## Appendix: Backscatter range and ratio from grating readings

### Model and conventions

Long parallel lines of pitch $p$ and duty $\rho$ (line width divided by pitch) receive a uniform dose, with $x=0$ at the centre of a line. The grating is taken as unbounded. Backscattered energy spreads about each point of incidence with the normalised density $e^{-r^2/\beta^2}/(\pi\beta^2)$, so $\beta$ is the radius at which this density has fallen to $1/e$ of its central value. The ratio of total backscattered to total forward-scattered energy in the resist is $\eta$. The backscattered energy density $b(x)$ is expressed in units of the forward-scattered energy density inside a large exposed area.

Integration along the lines turns the radial density into $e^{-x^2/\beta^2}/(\sqrt\pi\,\beta)$. The exposure pattern, equal to 1 in the lines and 0 between them, has the Fourier series

$$\chi(x)=\rho+2\sum_{n=1}^{\infty}\frac{\sin(\pi n\rho)}{\pi n}\cos\frac{2\pi nx}{p}.$$

Convolution with the line density multiplies $\cos kx$ by $e^{-k^2\beta^2/4}$. With $k=2\pi n/p$ this gives

$$b(x)=\eta\rho\left[1+2\sum_{n=1}^{\infty}\frac{\sin(\pi n\rho)}{\pi n\rho}\,q^{n^2}\cos\frac{2\pi nx}{p}\right],\qquad q=e^{-\pi^2\beta^2/p^2}.$$

The density picture replaces $b(x)$ by its mean $\eta\rho$.

### Problem

Two gratings with $\rho=1/2$ on silicon are exposed at 100 kV. The table lists $b$ as a calculation that tallies backscattered electrons separately would yield it. The values are made for this exercise and rounded. Each has an independent standard error $\sigma=$ 0.004, rounding included.

| Pitch (µm) | Line centre, $b(0)$ | Space centre, $b(p/2)$ |
|---|---|---|
| 20 | 0.312 | 0.307 |
| 100 | 0.465 | 0.156 |

Infer $\eta$ and $\beta$ with their standard errors. Then decide whether the density picture describes the grating of 20 µm pitch to within 1 percent.

### Solution: the two parameters

At half duty, a shift by $p/2$ exchanges lines and spaces, so $\chi(x)+\chi(x+p/2)=1$ apart from the edges. Hence

$$b(0)+b(p/2)=\eta$$

at every pitch. The two gratings give the sums 0.619 and 0.621, and their mean is the estimate $\eta=$ 0.620.

The difference of the two readings defines the ripple $M$:

$$M=\frac{b(0)-b(p/2)}{\eta}=\frac4\pi\left(q-\frac{q^9}{3}+\frac{q^{25}}{5}-\dots\right).$$

Even harmonics drop out because $\sin(\pi n/2)=0$ for even $n$. To see that $M$ fixes $q$, differentiate and apply Jacobi's identity for the cube of the Euler product:

$$\frac{dM}{dq}=\frac4\pi\left(1-3q^8+5q^{24}-\dots\right)=\frac4\pi P,\qquad P=\prod_{m=1}^{\infty}(1-q^{8m})^3>0 .$$

Thus $M$ rises strictly from 0 to 1 as $q$ goes from 0 to 1, and each ripple between these limits belongs to one value of $\beta/p$.

For the coarse grating, the difference of the readings divided by the estimated $\eta$ is $M_c=$ 0.498. Solving the series gives $q_c=$ 0.392, and therefore

$$\beta=\frac{p_c}{\pi}\sqrt{-\ln q_c},$$

which is 30.8 µm. With these parameters the model returns 0.465 and 0.155 for the coarse grating and 0.310 for both fine readings. All four data lie within one standard error of these values. The parameters describe the made-up data and are not measured properties of silicon.

The fine grating alone would leave $\beta$ open from above. Its difference, 0.0050, is smaller than the standard error of that difference, $\sqrt2\,\sigma=$ 0.0057, and is therefore compatible with zero ripple. Raising the difference by two standard errors, with $\eta$ held at its estimate and the first harmonic kept, yields a lower limit of 12.5 µm for $\beta$.

### Solution: propagation of errors

Let $D=b(0)-b(p_c/2)$ be the coarse difference, so $M_c=D/\eta$. The estimate of $\eta$ is half the sum of four independent readings, hence $\sigma_\eta=\sigma$. The variance of $D$ is $2\sigma^2$. The covariance of $D$ and $\eta$ is $\sigma^2/2-\sigma^2/2=0$. To first order in the errors,

$$\delta M_c=\frac{\delta D-M_c\,\delta\eta}{\eta},\qquad \sigma_M=\frac{\sigma}{\eta}\sqrt{2+M_c^2}.$$

Let $u=\pi^2\beta^2/p_c^2$. Since $dq_c/d\ln\beta=-2uq_c$,

$$\frac{dM_c}{d\ln\beta}=-\frac8\pi\,u\,q_cP,\qquad \frac{\sigma_\beta}{\beta}=\frac{\pi\,\sigma\sqrt{2+M_c^2}}{8\,\eta\,u\,q_cP},$$

with $P$ evaluated at $q_c$. The numbers are $\sigma_M=$ 0.0097 and $\sigma_\beta/\beta=$ 1.0 percent. The result is

- $\eta=$ 0.620 with standard error 0.004;
- $\beta=$ 30.8 µm with standard error 0.32 µm.

The two errors are correlated. A positive $\delta\eta$ lowers $M_c$ and so raises $\beta$, and the correlation coefficient is $M_c/\sqrt{2+M_c^2}=$ 0.33.

The formula also shows which pitch serves the inversion. With the first harmonic kept, the sensitivity $|dM/d\ln\beta|$ is $(8/\pi)ue^{-u}$, which is largest at $u=1$. For a given error in $M$, the relative error of $\beta$ is then smallest at $p=\pi\beta$, here 96.8 µm.

### Solution: the density picture

At half duty, the largest relative deviation of $b(x)$ from $\eta/2$ is $M$. To prove this, let $G$ be the $p$-periodic sum of the line densities. Then

$$b'(x)=\eta\,[G(x+p/4)-G(x-p/4)].$$

By Jacobi's triple product, $G$ is a positive constant times the product over $m\ge1$ of the factors $1+2q^{2m-1}\cos(2\pi x/p)+q^{4m-2}$. Each factor is positive and falls from $x=0$ to $x=p/2$, so $G$ falls too. For $0<x<p/2$ the point $x+p/4$ lies farther from the nearest multiple of $p$ than $x-p/4$ does, hence $b'<0$. The extremes are therefore $b(0)=\eta(1+M)/2$ and $b(p/2)=\eta(1-M)/2$.

The terms of the series for $M$ alternate in sign and decrease in size, so $M<4q/\pi$. A relative tolerance $\varepsilon<1$ is met whenever

$$p\le p_\varepsilon=\frac{\pi\beta}{\sqrt{\ln[4/(\pi\varepsilon)]}} .$$

For $\varepsilon=$ 1 percent the limit is $p_\varepsilon=$ 44.0 µm. It is proportional to $\beta$ and has the same relative error, which gives a standard error of 0.46 µm. The pitch of 20 µm lies below the limit by more than two standard errors, so the density picture meets the tolerance.

The curves for line centre and space centre run together at small pitch and part as the pitch grows. They show $b(0)$ and $b(p/2)$ at half duty, with $\eta=$ 0.620 and $\beta=$ 30.8 µm held fixed, and the points are the readings from the table. The vertical line marks $p_\varepsilon$ for the tolerance of 1 percent, and the horizontal line is the density picture.

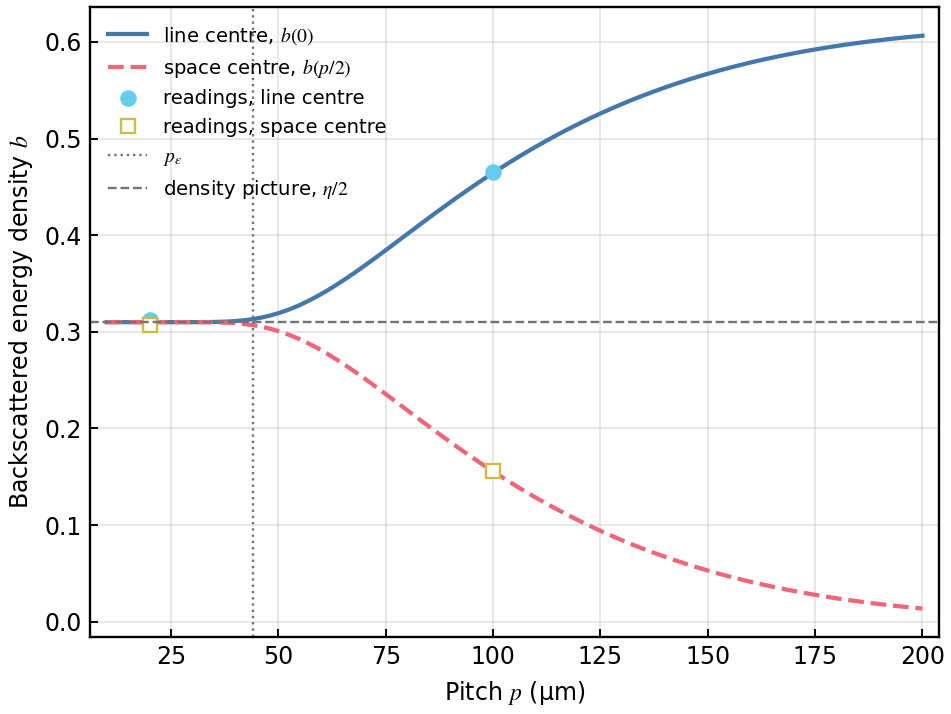

The ripple predicted at this pitch is $M_f=$ 8.4 × 10⁻¹¹. Its logarithm responds to an error in $\beta$ as

$$\delta\ln M_f=-\frac{2\pi^2\beta^2}{p_f^2}\,\frac{\delta\beta}{\beta},$$

with the first harmonic kept, so its standard error is 0.49. Lowering $\beta$ by two standard errors raises the predicted ripple to 2.2 × 10⁻¹⁰, which is still below the tolerance.

For any other duty, $|\sin(\pi n\rho)/(\pi n\rho)|\le1$ and $n^2\ge n$ bound the relative deviation by $2q/(1-q)$. At 20 µm and the inferred $\beta$ this bound is 1.3 × 10⁻¹⁰. The density picture thus meets the same tolerance there at every duty.